# Appendix: The saturation assumption in the series-resistance correction of the virtual-source velocity

## Result and conventions

The velocity read from terminal voltages is too low when part of those voltages falls across the source and drain resistances. For a transistor of width $W$ with equal resistances $R$ on both sides, the corrected velocity is

$$v_{x0}=\frac{v}{1-W C_{\rm inv}R(1+2\delta)v},\qquad v=\frac{I}{W C_{\rm inv}(V_G-V_{T0}+\delta V_D)}. \tag{1}$$

The assumption examined here is full saturation: the carriers at the virtual source, the top of the barrier, move at their limiting velocity $v_{x0}$, whatever the drain voltage.

For a p-channel device, $I$, $V_G$, $V_D$ and $V_{T0}$ denote positive magnitudes. $V_G$ and $V_D$ are the source-to-gate and source-to-drain terminal voltages, and $V_{T0}$ is the threshold magnitude extrapolated to zero drain voltage. The coefficient $\delta>0$ lowers the threshold to $V_{T0}-\delta V_D'$, where primes mark voltages of the intrinsic device. $C_{\rm inv}$ is the inversion capacitance per area. The premises kept throughout are ohmic, equal resistances, no gate current, and a virtual-source charge per area that is linear in the intrinsic overdrive:

$$Q=C_{\rm inv}(V_G'-V_{T0}+\delta V_D').$$

## Where the assumption enters

Let $v_x(V_D')$ be the actual carrier velocity at the virtual source. The current is $I=WQv_x$. The source resistance lowers the gate voltage, and both resistances lower the drain voltage:

$$V_G'=V_G-IR,\qquad V_D'=V_D-2IR. \tag{2}$$

With the terminal overdrive $V_{\rm ov}=V_G-V_{T0}+\delta V_D$, this gives

$$I=W C_{\rm inv}v_x\left[V_{\rm ov}-IR(1+2\delta)\right].$$

By the definition of $v$, $V_{\rm ov}=I/(W C_{\rm inv}v)$. Inserting this and dividing by $I$ yields

$$\frac1{v_x}=\frac1v-W C_{\rm inv}R(1+2\delta),$$

and therefore

$$v_x(V_D')=v_R\equiv\frac{v}{1-W C_{\rm inv}R(1+2\delta)v}. \tag{3}$$

No step so far has used saturation. Equation (3) removes the resistances from the charge and returns the velocity at the actual intrinsic drain voltage. Saturation enters in one further step, the replacement of $v_x(V_D')$ by $v_{x0}$, which turns (3) into (1).

The denominator in (3) equals the intrinsic overdrive divided by the terminal overdrive, because $W C_{\rm inv}v=I/V_{\rm ov}$. It is positive as long as the intrinsic overdrive is positive.

## Dropping the assumption

A drain-dependent velocity needs a model. Take the virtual-source saturation function

$$v_x=v_{x0}\left[1+\left(\frac{V_s}{V_D'}\right)^{\beta}\right]^{-1/\beta},\qquad V_s=\frac{v_{x0}L}{\mu}, \tag{4}$$

with channel length $L$, apparent mobility $\mu$ and a constant $\beta>0$. For $V_D'\gg V_s$ it gives $v_x\to v_{x0}$. For $V_D'\ll V_s$ it gives $v_x\to\mu V_D'/L$, so that the current becomes the mobility-limited current $W\mu QV_D'/L$. This second limit fixes $V_s$.

Since $V_s$ contains the unknown $v_{x0}$, (4) is an implicit equation for it. Raising both sides to the power $-\beta$ makes it linear in $v_{x0}^{-\beta}$:

$$v_R^{-\beta}=v_{x0}^{-\beta}+\left(\frac{\mu V_D'}{L}\right)^{-\beta}. \tag{5}$$

Here $v_x$ has been replaced by $v_R$ through (3). The current is measured, so $V_D'$ is known from (2) and (5) can be solved directly. With

$$x=\frac{v_RL}{\mu V_D'},$$

the solution is

$$v_{x0}=v_R\left(1-x^\beta\right)^{-1/\beta}. \tag{6}$$

Equation (5) ensures $x<1$ for finite positive $v_{x0}$. The binomial expansion of (6) reads

$$\frac{v_{x0}}{v_R}=1+\frac{x^\beta}{\beta}+\frac{1+\beta}{2\beta^2}x^{2\beta}+\cdots. \tag{7}$$

The first correction to (1) is thus

$$\boxed{\;v_{x0}\simeq\frac{v}{1-W C_{\rm inv}R(1+2\delta)v}\,(1+\varepsilon),\qquad \varepsilon=\frac1\beta\left(\frac{v_RL}{\mu V_D'}\right)^\beta\;} \tag{8}$$

It is positive: within this model, assuming saturation underestimates the limiting velocity. All coefficients in (7) are positive as well, so the first correction alone remains below the full one.

## The saturation correction from uncorrected quantities

Correcting for the resistances changes both quantities in $\varepsilon$. It raises the velocity from $v$ to $v_R$, and it reduces the drain voltage from $V_D$ to $V_D'$. Relative to the value $\varepsilon_0=(vL/\mu V_D)^\beta/\beta$ formed from uncorrected quantities,

$$\frac{\varepsilon}{\varepsilon_0}=\left[1-W C_{\rm inv}R(1+2\delta)v\right]^{-\beta}\left(1-\frac{2IR}{V_D}\right)^{-\beta}. \tag{9}$$

Both factors exceed one for $R>0$. A saturation check made with the terminal drain voltage and the uncorrected velocity therefore gives too small a correction.

## Size in a strained SiGe pFET

Consider a model pFET with a strained SiGe channel, biased at $V_D=$ 0.7 V and $V_G-V_{T0}=$ 0.45 V. All its device parameters are assumed:

| Assumed quantity | Value |
|---|---:|
| Extracted velocity $v$ | 7 × 10⁶ cm/s |
| Inversion capacitance $C_{\rm inv}$ | 2.5 µF/cm² |
| Resistance times width $RW$, each side | 100 Ω µm |
| DIBL coefficient $\delta$ | 0.05 |
| Channel length $L$ | 20 nm |
| Apparent mobility $\mu$ | 150 cm²/(V s) |
| Saturation exponent $\beta$ | 1.8 |

The terminal overdrive is 0.485 V and the current per width is 0.849 mA/µm. Each resistance drops 0.0849 V, which leaves $V_D'=$ 0.530 V. Equation (3) gives $v_R=$ 8.67 × 10⁶ cm/s, which is 23.8 % above the extracted value.

The ratio of this velocity to $\mu V_D'/L$ is $x=$ 0.218. The first saturation correction is then

$\varepsilon=$ 3.58 %,

and (8) gives $v_{x0}\simeq$ 8.98 × 10⁶ cm/s. The closed form (6) gives 9.00 × 10⁶ cm/s, a rise of 3.77 % over $v_R$. In this model the saturation correction is smaller than the resistance correction and has the same sign.

The ratio in (9) is 2.42. Its velocity part contributes a factor of 1.47 and its drain-voltage part a factor of 1.65. Using resistance-corrected instead of uncorrected quantities thus more than doubles the calculated first saturation correction.

The result depends on the assumed exponent. At fixed $x$,

$$\frac{\partial\varepsilon}{\partial\beta}=\varepsilon\left(\ln x-\frac1\beta\right)<0,$$

because $x<1$. For the same current and two other assumed exponents, the correction becomes:

| $\beta$ | First correction $\varepsilon$ (%) | Full correction from (6) (%) |
|---:|---:|---:|
| 1.4 | 8.47 | 9.43 |
| 1.8 | 3.58 | 3.77 |
| 2.2 | 1.59 | 1.63 |

A value of $\varepsilon$ therefore has to be quoted together with its $\beta$.

## Consequence for a strain comparison

In this model, strain can change both $\mu$ and $v_{x0}$. Differentiating (5) at fixed $V_D'$, $L$ and $\beta$ gives

$$d\ln v_R=(1-x^\beta)\,d\ln v_{x0}+x^\beta\,d\ln\mu. \tag{10}$$

A velocity gain obtained from (1) consequently contains a share $x^\beta$ of the mobility gain. Here that share is 6.44 %. If added strain raises $\mu$ by an assumed 10 % and $v_{x0}$ by an assumed 5 %, the gain in $v_R$ is 5.32 % to first order in these changes. The gain in limiting velocity is overstated whenever the relative mobility gain is the larger of the two.

## Removing the assumption with two drain voltages

Equation (5) also allows $v_{x0}$ to be found without a separate value of $\mu/L$. Let measurements at two drain voltages give resistance-corrected velocities $v_{R1}$ and $v_{R2}$ at intrinsic voltages $V_1'\ne V_2'$. Multiplying (5) by $V_D'^\beta$ makes its last term the same constant for both measurements. Subtraction eliminates it:

$$v_{x0}^{-\beta}=\frac{(V_1'/v_{R1})^\beta-(V_2'/v_{R2})^\beta}{V_1'^\beta-V_2'^\beta}. \tag{11}$$

Here $\mu/L$, $\beta$ and $v_{x0}$ are taken to be the same at both biases.

For the model device, solving the current equation with (2) and (4) at the same gate voltage gives:

| $V_D$ (V) | $V_D'$ (V) | $v$ (cm/s) | $v_R$ (cm/s) | $\varepsilon$ (%) |
|---:|---:|---:|---:|---:|
| 0.7 | 0.530 | 7 × 10⁶ | 8.67 × 10⁶ | 3.58 |
| 0.5 | 0.339 | 6.76 × 10⁶ | 8.31 × 10⁶ | 7.40 |

Equation (1), applied separately to the two rows, assigns two different limiting velocities to one device. Equation (11) combines them into the single value $v_{x0}=$ 9.00 × 10⁶ cm/s, in agreement with (6). The drift of $v_R$ with drain voltage thus carries the information that the saturation assumption discards.

The resistance-corrected velocity $v_R$ climbs toward the limiting velocity as the intrinsic drain voltage rises, but remains below it throughout the plotted range. The first correction in (8) closes most of this gap at the two tabulated biases, marked by vertical lines, and leaves a larger remainder at low drain voltage. The curves follow from (4) and (8) with $v_{x0}=$ 9.00 × 10⁶ cm/s, $L=$ 20 nm, $\mu=$ 150 cm²/(V s) and $\beta=$ 1.8 held fixed.

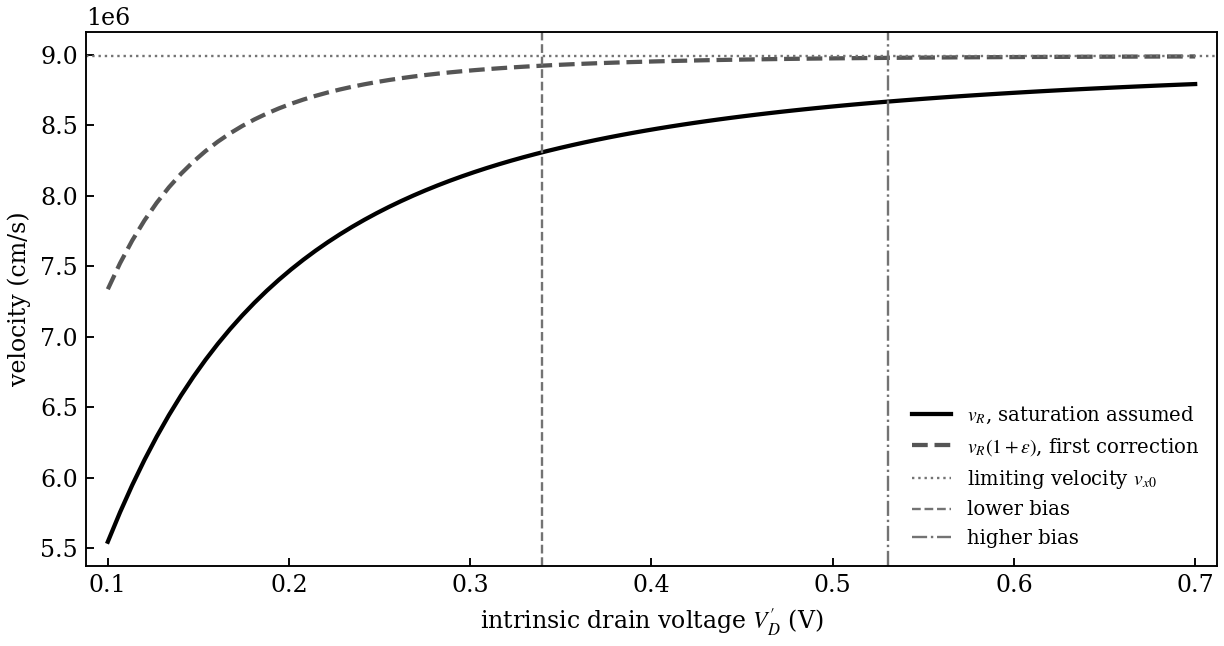

